A kinetic Monte Carlo simulation can only perform the events in its catalogue. We consider a single adatom on an fcc(100) surface whose catalogue holds hops to neighbouring sites but lacks exchange, in which the adatom replaces a surface atom that emerges one site further on. Before such a catalogue is used, a dynamical search may be run from the adatom's site to look for missing events. How long must the search stay quiet before the hop-only diffusivity $D_0$ can be trusted to 10%? The answer follows from combining the two panels of Figure 1, which share their horizontal axis.

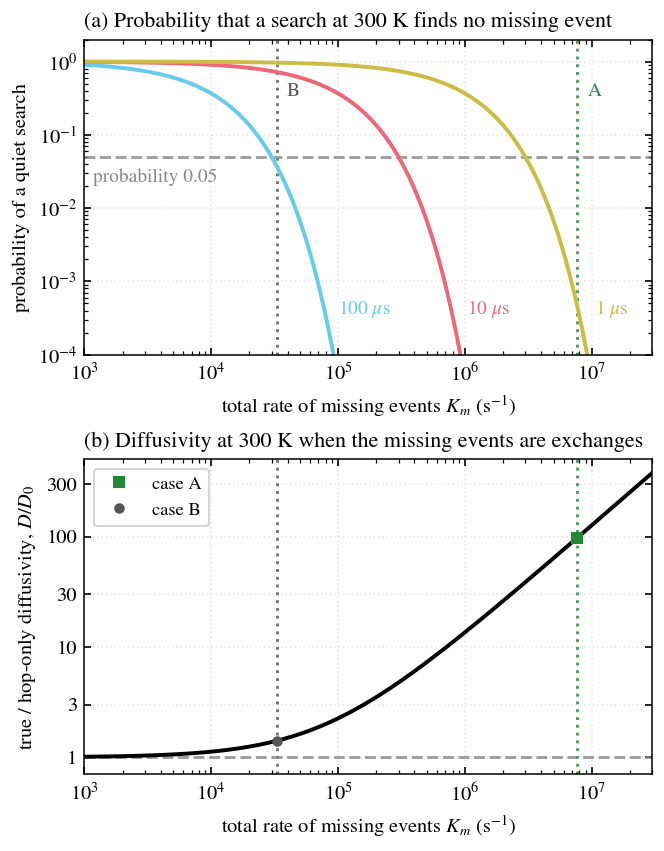

**Figure 1.** Detectability and cost of missing events at 300 K, from analytic rate expressions with model parameters that do not represent a particular metal. **(a)** Probability that a search of 1, 10 or 100 μs, counting only time spent in the initial state, meets no missing event, against their total rate $K_m$. Dashed line: probability 0.05. **(b)** True diffusivity $D$ relative to the hop-only value $D_0$ when all missing events are exchanges. Dashed line: no error. Dotted vertical lines in both panels mark two example exchange processes, with barrier and prefactor 0.40 eV and $10^{13}$ s$^{-1}$ (A) and 0.60 eV and $10^{14}$ s$^{-1}$ (B). Hops have 0.50 eV and $10^{13}$ s$^{-1}$.

The costliest omission is the easiest to detect. At line A, the 1 μs curve in Figure 1a has fallen far below the dashed level, so a quiet microsecond rules out this process at 95% confidence. At line B the same curve is still close to one: the search would almost certainly report nothing, although exchange raises the diffusivity by about 40% (Figure 1b). The search time is therefore set by the small errors one wishes to exclude. Each curve in Figure 1a crosses the dashed level where $K_m t=\ln 20\approx3.0$, with $t$ the search time. A quiet search of preset length thus bounds $K_m$ by $3.0/t$ at 95% confidence.

The rate that corresponds to a 10% error is hard to read from the flat left end of Figure 1b, but it can be obtained from a steeper part. Let $K_3$ be the rate at which the black curve passes $D/D_0=3$. The excess $D/D_0-1$ is proportional to $K_m$, and it equals 2 at this point, so an excess of 0.1 belongs to $K_3/20$. The required quiet time is then

$$t_{10\%}\approx\frac{3.0}{K_3/20}=\frac{60}{K_3}.$$

With $K_3$ read from the axis, this gives roughly 0.4 ms, several times the longest search drawn. In Figure 1a, such a search would add a fourth curve to the left of the light blue one.

The level 3 also has a direct physical meaning. An exchange displaces the adatom by $\sqrt2$ times the hop length and so contributes twice as much to the mean square displacement. When exchanges and hops are equally frequent, the diffusivity is $1+2=3$ times the hop-only value. $K_3$ is therefore the total hop rate itself, which neither panel plots, and $60/K_3$ is the time in which 60 hops occur on average. This count does not depend on temperature or on the hop barrier; these only set how long the 60 hops take. For a tolerance $\varepsilon$ in place of 10%, the mean number of hops becomes $6/\varepsilon$. The guarantee covers missing jumps between equivalent sites that occur in symmetric sets and are no longer than an exchange. Longer jumps would add more diffusivity at the same $K_m$, and traps would need a separate treatment.